\subsection*{The statement and its terms}

\paragraph{On the geometry.} Point charges $q$ form a square lattice of period $L$ in the plane $z=d$. A grounded metal gate fills $z\le 0$. Gaussian units are used, and the medium in $z>0$ is first taken as vacuum. The energy per charge is
\begin{equation}
E=\frac{S_1q^2}{2L}+\frac{2\pi q^2d}{L^2}-\frac{\pi q^2}{L^2}\sum_{\mathbf G\neq 0}\frac{e^{-2Gd}}{G},
\qquad \frac{S_1}{2}=-1.9501,
\label{main}
\end{equation}
with $\mathbf G=2\pi\mathbf m/L$ and $\mathbf m$ a pair of integers. The vector $\mathbf G=0$ is left out of the sum; its share is the term linear in $d$. For $L\gg d$,
\begin{equation}
E=-\frac{q^2}{4d}+\frac{S_3q^2d^2}{L^3}+O\!\left(\frac{q^2d^4}{L^5}\right),\qquad S_3=9.034.
\label{small}
\end{equation}

\paragraph{On the zero of energy.} The self-energy that a point charge has in an unbounded medium is removed. Thus $E=0$ belongs to one charge with neither neighbours nor gate.

\paragraph{On the factor one half.} The electrostatic energy is $\frac12\int\rho\phi$ over all charge, including the charge induced on the gate. The gate has $\phi=0$, so the induced charge adds nothing. With $s$ the distance from a chosen charge,
\begin{equation}
E=\frac q2\lim_{s\to0}\left[\phi(s)-\frac qs\right].
\label{half}
\end{equation}
For one charge, the remaining potential is that of an image $-q$ at distance $2d$, so $E=-q^2/(4d)$. The work done against the attraction $q^2/(4x^2)$ from $x=d$ to infinity is $q^2/(4d)$, which confirms the factor.

\subsection*{First derivation: modes in the plane}

\paragraph{On solving for the potential.} Write $\phi=\sum_{\mathbf G}\phi_{\mathbf G}(z)e^{i\mathbf G\cdot\mathbf r}$, with a charge at $\mathbf r=0$. Poisson's equation gives, for each mode,
\begin{equation}
\phi_{\mathbf G}''-G^2\phi_{\mathbf G}=-\frac{4\pi q}{L^2}\,\delta(z-d),\qquad \phi_{\mathbf G}(0)=0 .
\end{equation}
The solutions bounded for $z\to\infty$ are
\begin{equation}
\phi_{\mathbf G}=\frac{2\pi q}{L^2G}\left[e^{-G|z-d|}-e^{-G(z+d)}\right],\qquad
\phi_0=\frac{4\pi q}{L^2}\min(z,d).
\label{modes}
\end{equation}
In each case the slope jumps by $-4\pi q/L^2$ at $z=d$, as the delta function demands. The gate carries $-q$ per cell, so no background charge is needed.

\paragraph{On removing the self-term.} Go to a point at height $s$ above the charge and define, for $t>0$,
\begin{equation}
A(t)=\sum_{\mathbf m\ne0}\frac{e^{-t|\mathbf m|}}{|\mathbf m|}.
\end{equation}
Since $G=2\pi|\mathbf m|/L$, equations \eqref{half} and \eqref{modes} give
\begin{equation}
E=\frac{q^2}{2}\left\{\frac{4\pi d}{L^2}-\frac1LA\!\left(\frac{4\pi d}{L}\right)
+\lim_{s\to0}\left[\frac1LA\!\left(\frac{2\pi s}{L}\right)-\frac1s\right]\right\}.
\label{aform}
\end{equation}
What remains is the behaviour of $A(t)$ at small $t$.

\paragraph{On the meaning of $S_1$.} Let $S_p=\sum_{\mathbf m\ne0}|\mathbf m|^{-p}$ for $p>2$, and let the same symbol denote its analytic continuation. The sum $\sum1/|\mathbf m|$ diverges; $S_1$ is the continued value. Jacobi's two-square theorem gives
\begin{equation}
S_p=4\,\zeta(p/2)\,\beta(p/2),\qquad \beta(s)=\sum_{k\ge0}\frac{(-1)^k}{(2k+1)^s}.
\end{equation}
For $s>0$ the second factor is also
\begin{equation}
\beta(s)=\frac1{\Gamma(s)}\int_0^\infty\frac{y^{2s-1}}{\cosh y^2}\,dy,
\end{equation}
by expanding $1/\cosh y^2$ in exponentials and integrating. At $p=1$ this gives $S_1=-3.90026$.

\paragraph{On the small-$t$ expansion.} Insert the Mellin integral for the exponential. For $c>1$,
\begin{equation}
A(t)=\frac1{2\pi i}\int_{c-i\infty}^{c+i\infty}\Gamma(w)\,S_{w+1}\,t^{-w}\,dw .
\end{equation}
Move the contour to the left. The decay of $\Gamma$ along vertical lines outweighs the polynomial growth of $S_{w+1}$. Near $p=2$ one has $S_p\simeq2\pi/(p-2)$, because $\beta(1)=\pi/4$. This gives the pole at $w=1$; the poles at $w=-k$ come from $\Gamma$ and have residue $(-1)^k/k!$. Hence
\begin{equation}
A(t)=\frac{2\pi}{t}+S_1-S_0t+\frac{S_{-1}}2t^2-\frac{S_{-2}}6t^3+O(t^4).
\label{mellin}
\end{equation}
With $t=2\pi s/L$, the first term of $A/L$ is $1/s$. The bracket in \eqref{aform} therefore tends to $S_1/L$, and \eqref{aform} becomes \eqref{main}.

\paragraph{On where the $1/L$ term goes.} Formula \eqref{main} displays a term in $1/L$, yet \eqref{small} has none. The $\mathbf G$-sum cancels it. From $\zeta(0)=-\frac12$, $\beta(0)=\frac12$ and $\beta(-1)=0$ follow $S_0=-1$ and $S_{-2}=0$. The reflection formulas of the two factors give
\begin{equation}
\zeta(-\tfrac12)=-\frac{\zeta(\frac32)}{4\pi},\qquad
\beta(-\tfrac12)=\frac{\beta(\frac32)}{\pi},\qquad
S_{-1}=-\frac{S_3}{4\pi^2}.
\end{equation}
Put $t=4\pi d/L$ in \eqref{mellin}. Then
\begin{equation}
E=\frac{q^2}{2L}\left[t+S_1-A(t)\right]
=\frac{q^2}{2L}\left[-\frac{2\pi}{t}+\frac{S_3t^2}{8\pi^2}+O(t^4)\right].
\end{equation}
Both $S_1$ and the capacitor term $t$ have dropped out. Substituting for $t$ gives \eqref{small}.

\paragraph{On the capacitor limit.} For $d\gg L$ the four shortest vectors dominate the sum, and
\begin{equation}
E\simeq\frac{q^2}{2C}+\frac{S_1q^2}{2L}-\frac{2q^2}{L}e^{-4\pi d/L},\qquad C=\frac{L^2}{4\pi d}.
\end{equation}
Here $C$ is the capacitance per cell of two plates of area $L^2$ at distance $d$. The second term accounts for the charges being points rather than a uniform sheet.

The plot below shows the scaled energy $EL/q^2$ from \eqref{main} against $d/L$, together with the two terms written out in \eqref{small} and the capacitor limit without its exponential. In these variables no other parameter remains. The full energy lies below both approximations, following the first at small $d/L$ and the second at large $d/L$, with the changeover near $d/L=1/4$.

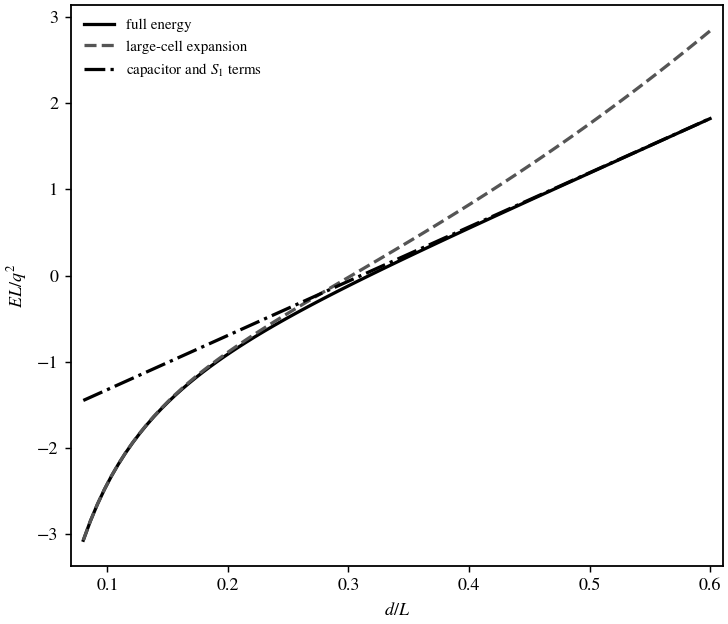

\paragraph{On the error that the gate replaces.} Remove the gate and neutralise the lattice by a uniform sheet of density $-q/L^2$ in its own plane. The mode $\mathbf G=0$ then has no source, and its potential is set to zero. Each other mode keeps the first exponential of \eqref{modes}. The cell average of $\phi$ over the sheet vanishes, so the sheet adds no energy of its own. The limit already found leaves
\begin{equation}
E_{\rm sheet}=\frac{S_1q^2}{2L}.
\label{sheet}
\end{equation}
An isolated charge without a gate has $E=0$, so \eqref{sheet} is the finite-size error of that arrangement. With the gate at fixed $d$, the isolated charge has $-q^2/(4d)$, and the leading error is $S_3q^2d^2/L^3$.

\subsection*{Second derivation: images and forces}

\paragraph{On pairing before summing.} Replace the gate by images $-q$ at $z=-d$. Each charge with its own image gives zero potential on $z=0$. The energy \eqref{half} becomes
\begin{equation}
E=-\frac{q^2}{4d}+\frac{q^2}{2}\sum_{\mathbf R\ne0}
\left(\frac1R-\frac1{\sqrt{R^2+4d^2}}\right),
\label{images}
\end{equation}
with $\mathbf R$ the lattice vectors. Either part alone diverges. The difference falls as $2d^2/R^3$, so the paired sum converges absolutely in two dimensions.

\paragraph{On reading off the large-cell limit.} With $x=4d^2/R^2$, Taylor's theorem gives
\begin{equation}
\frac x2-\frac{3x^2}8<1-\frac1{\sqrt{1+x}}<\frac x2,\qquad x>0 .
\end{equation}
Divide by $R$ and sum. The result is a two-sided bound,
\begin{equation}
\frac{S_3q^2d^2}{L^3}-\frac{3S_5q^2d^4}{L^5}<E+\frac{q^2}{4d}<\frac{S_3q^2d^2}{L^3}.
\label{bound}
\end{equation}
This proves \eqref{small} without the $\mathbf G$-sum. The shift is positive because every term of the sum in \eqref{images} is positive: a neighbour of equal sign is nearer than its image.

\paragraph{On passing to reciprocal space.} Differentiate \eqref{images}, which turns the energy into a force:
\begin{equation}
\frac{dE}{dd}=q^2\sum_{\mathbf R}\frac{2d}{(R^2+4d^2)^{3/2}} .
\end{equation}
The sum now includes $\mathbf R=0$. The function $h/[2\pi(r^2+h^2)^{3/2}]$ is the Poisson kernel of a half-space: it continues boundary data $e^{i\mathbf G\cdot\mathbf r}$ to the bounded harmonic function $e^{i\mathbf G\cdot\mathbf r-Gh}$. Its Fourier transform is therefore $e^{-Gh}$. Poisson summation with $h=2d$ yields
\begin{equation}
\frac{dE}{dd}=\frac{2\pi q^2}{L^2}\left[1+\sum_{\mathbf G\ne0}e^{-2Gd}\right].
\end{equation}
Integration over $d$ gives
\begin{equation}
E=K+\frac{2\pi q^2d}{L^2}-\frac{\pi q^2}{L^2}\sum_{\mathbf G\ne0}\frac{e^{-2Gd}}G .
\label{integrated}
\end{equation}

\paragraph{On the constant of integration.} The force cannot fix $K$; the energy \eqref{images} at large $d$ does. Put $h=2d/L$ and $K=\kappa q^2/(2L)$. Then
\begin{equation}
\kappa=\lim_{h\to\infty}\left[\sum_{\mathbf n\ne0}\left(\frac1{|\mathbf n|}-\frac1{\sqrt{n^2+h^2}}\right)-\frac1h-2\pi h\right],
\end{equation}
where $\mathbf n$ runs over pairs of integers. Use the two integrals
\begin{equation}
\frac1\rho=\int_0^\infty\frac{e^{-\pi\rho^2u}}{\sqrt u}\,du,\qquad
2\pi h=\int_0^\infty\frac{1-e^{-\pi h^2u}}{u^{3/2}}\,du .
\end{equation}
Define $\theta(u)=\sum_{\mathbf n}e^{-\pi n^2u}$, now with $\mathbf n=0$ included. The expression in brackets is
\begin{equation}
\int_0^\infty\frac{du}{\sqrt u}\left[\theta-1-\frac1u-\left(\theta-\frac1u\right)e^{-\pi h^2u}\right].
\end{equation}
Jacobi's identity $\theta(u)=\theta(1/u)/u$ shows that $\theta-1/u$ is bounded for all $u>0$. The part with $e^{-\pi h^2u}$ is thus at most a constant times $1/h$, and it vanishes in the limit.

\paragraph{On evaluating that constant.} Split the remaining integral at $u=1$. The elementary pieces $-1/u$ above and $-1$ below the split each give $-2$. In the rest of the lower part put $u=1/v$; Jacobi's identity turns it into a copy of the upper part. Therefore
\begin{equation}
\kappa=-4+2\int_1^\infty\frac{\theta(u)-1}{\sqrt u}\,du
=-4+2\sum_{\mathbf n\ne0}\frac{\operatorname{erfc}(\sqrt\pi\,|\mathbf n|)}{|\mathbf n|}.
\end{equation}
The sum gives $\kappa=-3.90026$, equal to $S_1$ from the first derivation. Hence \eqref{integrated} is \eqref{main}.

\paragraph{On an oxide in place of vacuum.} Let a linear dielectric of constant $\varepsilon$ fill $z>0$. Poisson's equation then has $q/\varepsilon$ as source, and the energy is again half the charge times its potential. In SI units every $q^2$ above becomes $Q^2/(4\pi\varepsilon_0\varepsilon)$.

Take a model memory oxide of MgO on a metal gate, with one F$^+$ centre per cell. This oxygen vacancy holds one electron and has net charge $Q=+e$. The static constant, which includes the response of the ions, is $\varepsilon=9.8$ (compiled value at room temperature, Hong 2013). For an assumed distance $d=0.3$ nm, the isolated image energy is $-122$ meV. The table lists energies in meV: the shift $E+Q^2/(16\pi\varepsilon_0\varepsilon d)$ from \eqref{main}, its leading term, and the error \eqref{sheet} of the sheet.

\begin{center}
\begin{tabular}{cccc}
$L$ (nm) & gated shift & leading term & sheet error\\
\hline
1.2 & 62.9 & 69.1 & −239\\
2.4 & 8.42 & 8.64 & −119\\
4.8 & 1.07 & 1.08 & −59.7
\end{tabular}
\end{center}

Each doubling of $L$ halves the sheet error. It divides the gated shift by 7.47 and then by 7.85, while the leading term falls by 8. Subtracting the gated shift from $E$ leaves the image energy of the isolated centre. A bulk reference requires the removal of that image energy as well.

\subsection*{What each route assumes}

\paragraph{On the common premises.} Both routes take fixed point charges, a flat equipotential gate, and a homogeneous linear medium that fills the half-space. The potential stays bounded far from the gate. The limit \eqref{small} holds $d$ fixed while $L$ grows.

\paragraph{On the first route.} It assumes lateral periodicity from the outset, because it solves one boundary problem per $\mathbf G$. It removes the self-term by a limit in real space. Its constant rests on the analytic continuation of $S_p$ and the two-square theorem; its large-cell limit also uses the reflection formulas.

\paragraph{On the second route.} It assumes that charge and image are paired before the lattice is summed, and it uses the uniqueness of the potential with a grounded plane. Its passage to \eqref{main} rests on Poisson summation of the force and on Jacobi's identity. Its large-cell limit needs the paired sum and Taylor's theorem, but no analytic continuation.